# Kubo formula for Landau levels at zero and finite frequency

**Problem.** Derive the conductivity tensor of a clean two-dimensional electron gas in a perpendicular magnetic field from linear response theory. Obtain the quantised Hall conductivity as the zero-frequency limit, find the frequency dependence of both the conductivity and the resistivity, and evaluate it for a model resistance standard operated at 1 kHz.

## 1. Premises and conventions

SI units are used, with $e>0$ and $h=2\pi\hbar$.

**P1.** The electrons are independent, have charge $-e$, and move in the $xy$ plane in an isotropic parabolic band of mass $m$. There is no scattering and no potential. The system is homogeneous and has no edges; sums over states are taken per area $S=L_xL_y$.

**P2.** A static, uniform field of magnitude $B>0$ points along $+z$. Spin enters as a degeneracy factor $g$: $g=1$ for a single spin state, and $g=2$ for two spin states with the Zeeman energy set to zero.

**P3.** At $t\to-\infty$ the gas is in equilibrium at temperature $T$ and chemical potential $\mu$. A state of energy $\varepsilon$ then has the occupation

$$f(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1}.$$

**P4.** The total electric field acting on the electrons is uniform and lies in the plane. It is the real part of $\mathbf E\,e^{-i\zeta t}$, with $\zeta=\omega+i\eta$. The rate $\eta>0$ switches the field on from $t\to-\infty$, and the limit $\eta\to0^+$ is taken at the end.

The complex amplitudes of the sheet current density and of the field define the conductivity tensor $\sigma$ and the resistivity tensor $\rho$:

$$j_\alpha=\sum_\beta\sigma_{\alpha\beta}E_\beta,\qquad \rho=\sigma^{-1},\qquad \alpha,\beta\in\{x,y\}.$$

The Hall conductivity is defined as $\sigma_H=\sigma_{yx}$, the current along $y$ per unit field along $x$.

## 2. Landau levels and their degeneracy

With the kinetic momentum $\boldsymbol\Pi=\mathbf p+e\mathbf A$ and $\nabla\times\mathbf A=B\hat{\mathbf z}$, the unperturbed Hamiltonian is $H_0=\boldsymbol\Pi^2/2m$. The canonical commutation relations give

$$[\Pi_x,\Pi_y]=-i\hbar e\,(\partial_xA_y-\partial_yA_x)=-i\hbar eB. \tag{1}$$

Define the cyclotron frequency, the magnetic length and a lowering operator:

$$\omega_c=\frac{eB}{m},\qquad \ell=\sqrt{\frac{\hbar}{eB}},\qquad a=\frac{\ell}{\sqrt2\,\hbar}\,(\Pi_x-i\Pi_y). \tag{2}$$

Equation (1) then yields

$$[a,a^\dagger]=\frac{\ell^2}{2\hbar^2}\,2i\,[\Pi_x,\Pi_y]=1,\qquad a^\dagger a=\frac{\ell^2\boldsymbol\Pi^2}{2\hbar^2}-\frac12 .$$

Since $\hbar^2/m\ell^2=\hbar\omega_c$, the Hamiltonian is that of a harmonic oscillator:

$$H_0=\hbar\omega_c\left(a^\dagger a+\tfrac12\right),\qquad \varepsilon_n=\hbar\omega_c\left(n+\tfrac12\right),\qquad n=0,1,2,\dots \tag{3}$$

To count the states, choose the gauge $\mathbf A=(0,Bx,0)$ and make the wave functions periodic in $y$ with period $L_y$. The momentum $p_y=\hbar k$ is conserved, and the allowed values of $k$ are spaced by $2\pi/L_y$. For given $k$ one has $\Pi_y=eB(x-X)$ with $X=-k\ell^2$, so the oscillator is centred at $X$. Neighbouring centres are $2\pi\ell^2/L_y$ apart, and a length $L_x$ contains $S/2\pi\ell^2$ of them. The number of states per area, per level and per spin state is therefore

$$n_B=\frac{1}{2\pi\ell^2}=\frac{eB}{h}. \tag{4}$$

Write $f_n=f(\varepsilon_n)$. The electron sheet density $n_s$ and the filling factor $\nu$ are

$$n_s=\nu\,n_B,\qquad \nu=g\sum_{n=0}^\infty f_n . \tag{5}$$

## 3. Velocity matrix elements

The velocity operator is $\mathbf v=(i/\hbar)[H_0,\mathbf r]=\boldsymbol\Pi/m$. Solving (2) and its adjoint for $\Pi_x$ and $\Pi_y$ gives

$$v^x=v_0\,(a+a^\dagger),\qquad v^y=iv_0\,(a-a^\dagger),\qquad v_0^2=\frac{\hbar^2}{2m^2\ell^2}=\frac{\hbar\omega_c}{2m}. \tag{6}$$

Both components commute with $p_y$ and do not act on spin, so they are diagonal in $k$ and in spin. Choose the phases of the states so that $a|n+1\rangle=\sqrt{n+1}\,|n\rangle$. The non-zero elements $v^\alpha_{nn'}=\langle n|v^\alpha|n'\rangle$ are then

$$v^x_{n,n+1}=v^x_{n+1,n}=v_0\sqrt{n+1},\qquad v^y_{n,n+1}=-v^y_{n+1,n}=iv_0\sqrt{n+1}. \tag{7}$$

The velocity thus connects level $n$ with the levels $n\pm1$ and with no others. A product of two elements belonging to the pair $(n,n+1)$ carries the weight $n+1$ and does not depend on $k$. The diagonal elements vanish, so the equilibrium state carries no current.

## 4. The Kubo formula

**Coupling to the field.** Represent the electric field by a uniform vector potential $\mathbf A_1(t)$. It has no curl and leaves $B$ unchanged. The relation $\mathbf E(t)=-\partial_t\mathbf A_1$ gives

$$\mathbf A_1(t)=\frac{\mathbf E}{i\zeta}\,e^{-i\zeta t}.$$

The complex form may be used because the response is calculated to linear order. The Hamiltonian and the velocity operator become

$$H=\frac{(\boldsymbol\Pi+e\mathbf A_1)^2}{2m}=H_0+H_1+O(A_1^2),\qquad H_1=e\,\mathbf v\cdot\mathbf A_1,\qquad \tilde{\mathbf v}=\mathbf v+\frac{e\mathbf A_1}{m}. \tag{8}$$

**Change of the state.** For independent electrons, the expectation value of a one-body operator is its trace with the one-particle density matrix $F$, which obeys the von Neumann equation $i\hbar\,\partial_tF=[H,F]$. Put $F=f(H_0)+\delta F$. To first order in the field,

$$i\hbar\,\partial_t\,\delta F=[H_0,\delta F]+[H_1,f(H_0)].$$

By P3, $\delta F$ vanishes at $t\to-\infty$. This selects the solution proportional to $e^{-i\zeta t}$. Let $\kappa$ and $\lambda$ label eigenstates of $H_0$, each label standing for level index, wave number and spin. The matrix elements of the equation read

$$\hbar\zeta\,\delta F_{\kappa\lambda}=(\varepsilon_\kappa-\varepsilon_\lambda)\,\delta F_{\kappa\lambda}+(f_\lambda-f_\kappa)\,(H_1)_{\kappa\lambda},$$

with the solution

$$\delta F_{\kappa\lambda}=\frac{(f_\lambda-f_\kappa)\,e\,\mathbf v_{\kappa\lambda}\cdot\mathbf A_1}{\hbar\zeta+\varepsilon_\lambda-\varepsilon_\kappa}. \tag{9}$$

The denominator cannot vanish while $\eta>0$.

**Current.** The sheet current density is $\mathbf j=-(e/S)\,\mathrm{Tr}(F\tilde{\mathbf v})$. It has two first-order parts. One comes from the change of the velocity operator in (8), the other from the change of the state in (9):

$$j_\alpha=-\frac{n_se^2}{m}\,A_{1\alpha}-\frac eS\sum_{\kappa,\lambda}v^\alpha_{\lambda\kappa}\,\delta F_{\kappa\lambda}.$$

Insert (9), express $\mathbf A_1$ by $\mathbf E$, and use $-1/(i\zeta)=i/\zeta$. The result is the Kubo formula

$$\sigma_{\alpha\beta}(\zeta)=\frac{ie^2}{\zeta}\left[\frac{n_s}{m}\,\delta_{\alpha\beta}+\chi_{\alpha\beta}(\zeta)\right], \tag{10}$$

$$\chi_{\alpha\beta}(\zeta)=\frac1S\sum_{\kappa,\lambda}\frac{(f_\lambda-f_\kappa)\,v^\alpha_{\lambda\kappa}\,v^\beta_{\kappa\lambda}}{\hbar\zeta+\varepsilon_\lambda-\varepsilon_\kappa}. \tag{11}$$

The first term in the bracket of (10) is called the diamagnetic term.

## 5. Evaluation of the sum

**Reduction to neighbouring levels.** By Section 3, the states $\kappa$ and $\lambda$ in (11) have the same wave number and spin. Summing over these labels and dividing by $S$ gives the factor $gn_B$. Each pair of levels $(n,n+1)$ occurs twice. With $\lambda$ in level $n$ and $\kappa$ in level $n+1$, the denominator is $\hbar(\zeta-\omega_c)$. With the roles exchanged, the denominator is $\hbar(\zeta+\omega_c)$ and the difference of occupations changes sign. Hence

$$\chi_{\alpha\beta}=\frac{gn_B}{\hbar}\sum_{n=0}^\infty(f_n-f_{n+1})\left[\frac{v^\alpha_{n,n+1}v^\beta_{n+1,n}}{\zeta-\omega_c}-\frac{v^\alpha_{n+1,n}v^\beta_{n,n+1}}{\zeta+\omega_c}\right]. \tag{12}$$

The products follow from (7):

| $\alpha\beta$ | $v^\alpha_{n,n+1}v^\beta_{n+1,n}$ | $v^\alpha_{n+1,n}v^\beta_{n,n+1}$ |
|---|---|---|
| $xx$ and $yy$ | $v_0^2(n+1)$ | $v_0^2(n+1)$ |
| $yx$ | $iv_0^2(n+1)$ | $-iv_0^2(n+1)$ |
| $xy$ | $-iv_0^2(n+1)$ | $iv_0^2(n+1)$ |

The table shows that $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{xy}=-\sigma_{yx}$. Because the levels are equally spaced, the denominators in (12) do not depend on $n$. All components therefore contain the same sum,

$$W=\sum_{n=0}^\infty(n+1)(f_n-f_{n+1}).$$

**Telescoping.** Cut the sum off at $n=M$ and shift the index in its second part:

$$\sum_{n=0}^M(n+1)f_n-\sum_{n=1}^{M+1}n\,f_n=\sum_{n=0}^Mf_n-(M+1)f_{M+1}.$$

For $T>0$ the occupation falls exponentially with $M$, and for $T=0$ it vanishes above the chemical potential. In both cases the last term tends to zero as $M\to\infty$, so

$$W=\sum_{n=0}^\infty f_n,\qquad gn_BW=n_s. \tag{13}$$

**Hall component.** Use (13) and $v_0^2/\hbar=\omega_c/2m$ in (12):

$$\chi_{yx}=\frac{i\,n_s\omega_c}{2m}\left[\frac1{\zeta-\omega_c}+\frac1{\zeta+\omega_c}\right]=\frac{i\,n_s}{m}\,\frac{\omega_c\,\zeta}{\zeta^2-\omega_c^2}. \tag{14}$$

The diamagnetic term has no off-diagonal part. The factor $\zeta$ in (14) cancels the $1/\zeta$ in (10), and $i^2=-1$ reverses the sign of the denominator:

$$\sigma_{yx}(\zeta)=\frac{n_se^2}{m}\,\frac{\omega_c}{\omega_c^2-\zeta^2}. \tag{15}$$

**Longitudinal component.** In the same way,

$$\chi_{xx}=\frac{n_s\omega_c}{2m}\left[\frac1{\zeta-\omega_c}-\frac1{\zeta+\omega_c}\right]=\frac{n_s}{m}\,\frac{\omega_c^2}{\zeta^2-\omega_c^2}.$$

At $\zeta=0$ this equals $-n_s/m$ and cancels the diamagnetic term, so the conductivity has no pole at zero frequency. For general $\zeta$ the bracket in (10) is $(n_s/m)\,\zeta^2/(\zeta^2-\omega_c^2)$, which gives

$$\sigma_{xx}(\zeta)=\frac{n_se^2}{m}\,\frac{-i\zeta}{\omega_c^2-\zeta^2}. \tag{16}$$

## 6. Conductivity at finite frequency

By (2), (4) and (5), the prefactor of (15) and (16) can be written as $n_se^2/m=\sigma_0\,\omega_c$, where

$$\sigma_0=\frac{n_se}{B}=\nu\,\frac{e^2}{h}.$$

The mass has dropped out of $\sigma_0$. For real $\omega\neq\pm\omega_c$ the limit $\eta\to0^+$ amounts to replacing $\zeta$ by $\omega$:

$$\boxed{\;\sigma_H(\omega)=\sigma_{yx}=-\sigma_{xy}=\frac{e^2}{h}\left(g\sum_{n=0}^\infty f_n\right)\frac{\omega_c^2}{\omega_c^2-\omega^2},\qquad \sigma_{xx}(\omega)=-i\,\frac{\omega}{\omega_c}\,\sigma_H(\omega)\;} \tag{17}$$

This result holds under P1 to P4 at any temperature and any filling. For $\omega>0$ it gives $|\sigma_{xx}|=(\omega/\omega_c)\,|\sigma_{xy}|$. The Hall conductivity is real. The longitudinal conductivity is imaginary, so the current along a linearly polarised field is a quarter period out of phase with that field.

With $u=\omega/\omega_c$ the tensor is

$$\sigma=\frac{\sigma_0}{1-u^2}\begin{pmatrix}-iu&-1\\ 1&-iu\end{pmatrix}. \tag{18}$$

It satisfies $\sigma^\dagger=-\sigma$. The time-averaged power absorbed per area is

$$\tfrac12\,\mathrm{Re}\,(\mathbf E^*\cdot\sigma\mathbf E)=\tfrac14\,\mathbf E^*\cdot(\sigma+\sigma^\dagger)\,\mathbf E,$$

and it therefore vanishes for every polarisation when $\omega\neq\pm\omega_c$.

To include the resonance, split (16) into partial fractions before taking the limit:

$$\sigma_{xx}=\frac{n_se^2}{2m}\left[\frac{i}{\zeta-\omega_c}+\frac{i}{\zeta+\omega_c}\right].$$

For real $s$, the real part of $i/(s+i\eta)$ is $\eta/(s^2+\eta^2)$, which tends to $\pi\delta(s)$. Thus

$$\mathrm{Re}\,\sigma_{xx}(\omega)=\frac{\pi n_se^2}{2m}\left[\delta(\omega-\omega_c)+\delta(\omega+\omega_c)\right].$$

The integral over positive frequencies is $\pi n_se^2/2m$, and all of this weight lies at the cyclotron resonance.

## 7. Zero frequency and quantisation

**Static Kubo formula.** Equation (14) shows that $\chi_{yx}(0)=0$. The limit $\zeta\to0$ of (10) is therefore $ie^2$ times the derivative of $\chi_{yx}$ at zero. Differentiate (11), split the factor $f_\lambda-f_\kappa$ into its two terms, and exchange the labels in the second:

$$\sigma_{yx}(0)=-\frac{ie^2\hbar}{S}\sum_\lambda f_\lambda\sum_{\kappa:\ \varepsilon_\kappa\neq\varepsilon_\lambda}\frac{v^y_{\lambda\kappa}v^x_{\kappa\lambda}-v^x_{\lambda\kappa}v^y_{\kappa\lambda}}{(\varepsilon_\lambda-\varepsilon_\kappa)^2}. \tag{19}$$

For $\lambda$ in level $n$, the numerator is $2iv_0^2(n+1)$ when $\kappa$ lies in level $n+1$, and $-2iv_0^2n$ when $\kappa$ lies in level $n-1$. Both denominators equal $(\hbar\omega_c)^2$. Consequently

$$\sigma_{yx}(0)=\frac{2e^2n_Bv_0^2}{\hbar\omega_c^2}\;g\sum_{n=0}^\infty f_n\,[(n+1)-n]=\frac{e^2}{h}\,g\sum_{n=0}^\infty f_n, \tag{20}$$

in agreement with (17) at $\omega=0$. Each filled level contributes $e^2/h$ per spin state, whatever its index. Equation (16) gives $\sigma_{xx}(0)=0$. Both (15) and (16) are analytic at $\zeta=0$, so the limits $\omega\to0$ and $\eta\to0^+$ may be taken in either order.

**Integer filling.** Add one premise.

**P5.** The chemical potential lies between the levels $N-1$ and $N$, with $N\ge1$, at a distance of at least $\Delta>0$ from each.

At $T=0$ this means $f_n=1$ for $n<N$ and $f_n=0$ for $n\ge N$. Then

$$\sigma_H(0)=gN\,\frac{e^2}{h}. \tag{21}$$

At fixed $\mu$ this value is constant over the interval of fields defined by $(N-\tfrac12)\hbar\omega_c<\mu<(N+\tfrac12)\hbar\omega_c$.

**Bound on the thermal deviation.** At $T>0$ write $\sum_nf_n=N(1+\theta)$, so that

$$N\theta=\sum_{n\ge N}f_n-\sum_{n<N}(1-f_n).$$

The Fermi function obeys $f_n<e^{-(\varepsilon_n-\mu)/k_BT}$ and $1-f_n<e^{-(\mu-\varepsilon_n)/k_BT}$. By P5, each of the two sums is thus smaller than the geometric series with first term $e^{-\Delta/k_BT}$ and ratio $e^{-\hbar\omega_c/k_BT}$. Both sums are positive, so the magnitude of their difference has the same bound:

$$|\theta|<\theta_{\max}=\frac{e^{-\Delta/k_BT}}{N\left(1-e^{-\hbar\omega_c/k_BT}\right)}. \tag{22}$$

**Frequency correction.** Combining (17) with the definition of $\theta$ gives

$$\sigma_H(\omega)=gN\,\frac{e^2}{h}\,(1+\theta)(1+\delta_\omega),\qquad \delta_\omega=\frac{u^2}{1-u^2}. \tag{23}$$

For $|u|<1$ the expansion is $\delta_\omega=u^2+u^4+\dots$ The quantised value is the limit $\omega\to0$ at $T=0$, and the leading relative correction in frequency is $+(\omega/\omega_c)^2$. It does not depend on $N$. Solving (23) for $u$ shows that, below resonance, $\delta_\omega$ stays under a tolerance $\epsilon$ for

$$|\omega|<\omega_\epsilon=\omega_c\sqrt{\frac{\epsilon}{1+\epsilon}}. \tag{24}$$

## 8. Resistivity and an independent check

**Inversion.** The matrix in (18), without its prefactor, has the determinant $(-iu)^2+1=1-u^2$. This cancels the resonant denominator on inversion:

$$\rho=\frac1{\sigma_0}\begin{pmatrix}-iu&1\\ -1&-iu\end{pmatrix}.$$

In components,

$$\rho_{xy}=-\rho_{yx}=R_H=\frac{h}{\nu e^2},\qquad \rho_{xx}=-i\omega L_K,\qquad L_K=\frac{R_H}{\omega_c}=\frac{m}{n_se^2}. \tag{25}$$

The Hall resistivity has no frequency correction under P1 to P4. With the time factor $e^{-i\omega t}$, an inductance $L$ has the impedance $-i\omega L$. The longitudinal resistivity is therefore that of an inductance $L_K$ per square, the kinetic inductance.

The condition imposed on the sample decides which tensor is measured:

- If $E_y=0$ is imposed, then $j_y/E_x=\sigma_H(\omega)$, which contains the correction $\delta_\omega$.
- If $j_y=0$ is imposed, then $E_y/j_x=-R_H$ at every frequency. The longitudinal field is $E_x=-iuR_Hj_x$, so $|E_x/E_y|=|u|$.

**Check by the equation of motion.** Since $\mathbf A_1$ is uniform, (1) gives $[\tilde v^x,\tilde v^y]=-i\hbar\omega_c/m$. The Hamiltonian is $H=m\tilde{\mathbf v}^2/2$, and the explicit time dependence of the velocity is $\partial_t\tilde{\mathbf v}=-e\mathbf E(t)/m$. The Heisenberg equations are then

$$\frac{d\tilde v^x}{dt}=-\omega_c\tilde v^y-\frac{eE_x(t)}{m},\qquad \frac{d\tilde v^y}{dt}=\omega_c\tilde v^x-\frac{eE_y(t)}{m}.$$

Average over the electrons and multiply by $-en_s$ to obtain equations for the current. For amplitudes proportional to $e^{-i\zeta t}$ they read

$$E_x=\frac{m}{n_se^2}\,(-i\zeta j_x+\omega_cj_y),\qquad E_y=\frac{m}{n_se^2}\,(-\omega_cj_x-i\zeta j_y).$$

For $\zeta\to\omega$ this is (25), signs included. No expansion in the field was made in this check, so within P1 to P4 the linear relation between current and field holds at any amplitude.

## 9. Numerical illustration: a resistance standard at 1 kHz

Consider a model electron gas in a semiconductor quantum well with an assumed effective mass of 0.07 $m_e$, where $m_e$ is the free-electron mass. Take $g=2$ and $N=1$, and assume that the chemical potential is at least $\Delta=\hbar\omega_c/4$ from both neighbouring levels. The operating conditions are a field of 10 T, a temperature of 0.5 K and a frequency $\omega/2\pi$ of 1 kHz. The results below are those of this model.

**Scales.** Equation (2) gives $\omega_c$ = 2.51 × 10¹³ s⁻¹. This corresponds to a cyclotron frequency $\omega_c/2\pi$ of 4.00 THz and a level spacing $\hbar\omega_c$ of 16.5 meV. At $\nu=2$, equations (4) and (5) give a sheet density of 4.84 × 10¹¹ cm⁻². The quantised Hall resistance is $h/2e^2$ = 12906.40 Ω.

**Corrections.**

| Quantity | Equation | Value |
|---|---|---|
| Frequency ratio $u=\omega/\omega_c$ | (18) | 2.50 × 10⁻¹⁰ |
| Relative correction $\delta_\omega$ to $\sigma_H$ | (23) | 6.25 × 10⁻²⁰ |
| Thermal bound $\theta_{\max}$ | (22) | 2.1 × 10⁻⁴² |
| Magnitude of $\sigma_{xx}$ | (17) | 1.94 × 10⁻¹⁴ S |
| Kinetic inductance $L_K$ per square | (25) | 5.14 × 10⁻¹⁰ H |
| Magnitude of $\rho_{xx}$ | (25) | 3.23 × 10⁻⁶ Ω |

The thermal bound is smaller than $\delta_\omega$, so the frequency term is the larger of the two deviations in (23). For a tolerance $\epsilon$ of 1 × 10⁻⁹, equation (24) allows frequencies up to 126 MHz.

At 1 kHz the Hall conductivity of the model exceeds its static value by the fraction 6.25 × 10⁻²⁰, which is below that tolerance. A measurement with $j_y=0$ gives the Hall resistance $h/\nu e^2$ with no frequency correction, together with a longitudinal field in quadrature whose magnitude is 2.50 × 10⁻¹⁰ times that of the Hall field.

The frequency $\omega/2\pi$ is varied in the figure, which shows the Hall correction $\delta_\omega$ and the longitudinal conductivity $|\sigma_{xx}|/\sigma_0=u/(1-u^2)$ on logarithmic axes, for a field of 10 T and a mass of 0.07 $m_e$. Well below the cyclotron resonance at 4.00 THz they grow as $u^2$ and $u$ respectively, so the longitudinal response is much the larger of the two. The Hall correction reaches the tolerance of 1 × 10⁻⁹ only at 126 MHz, far above the operating frequency of 1 kHz.

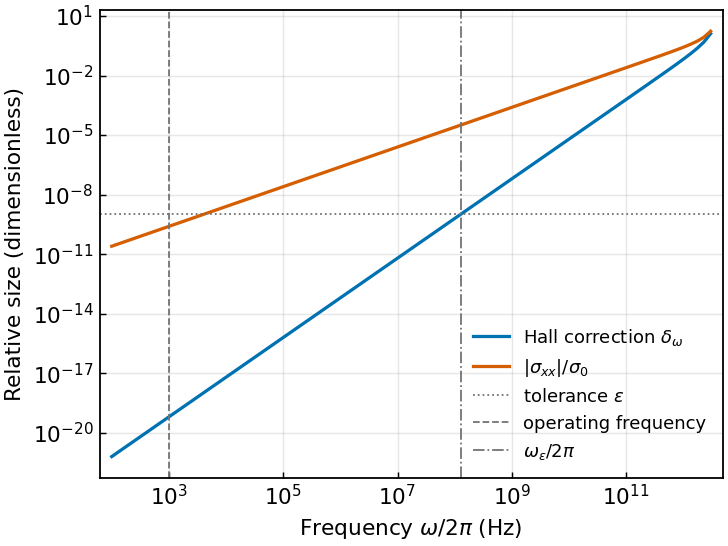

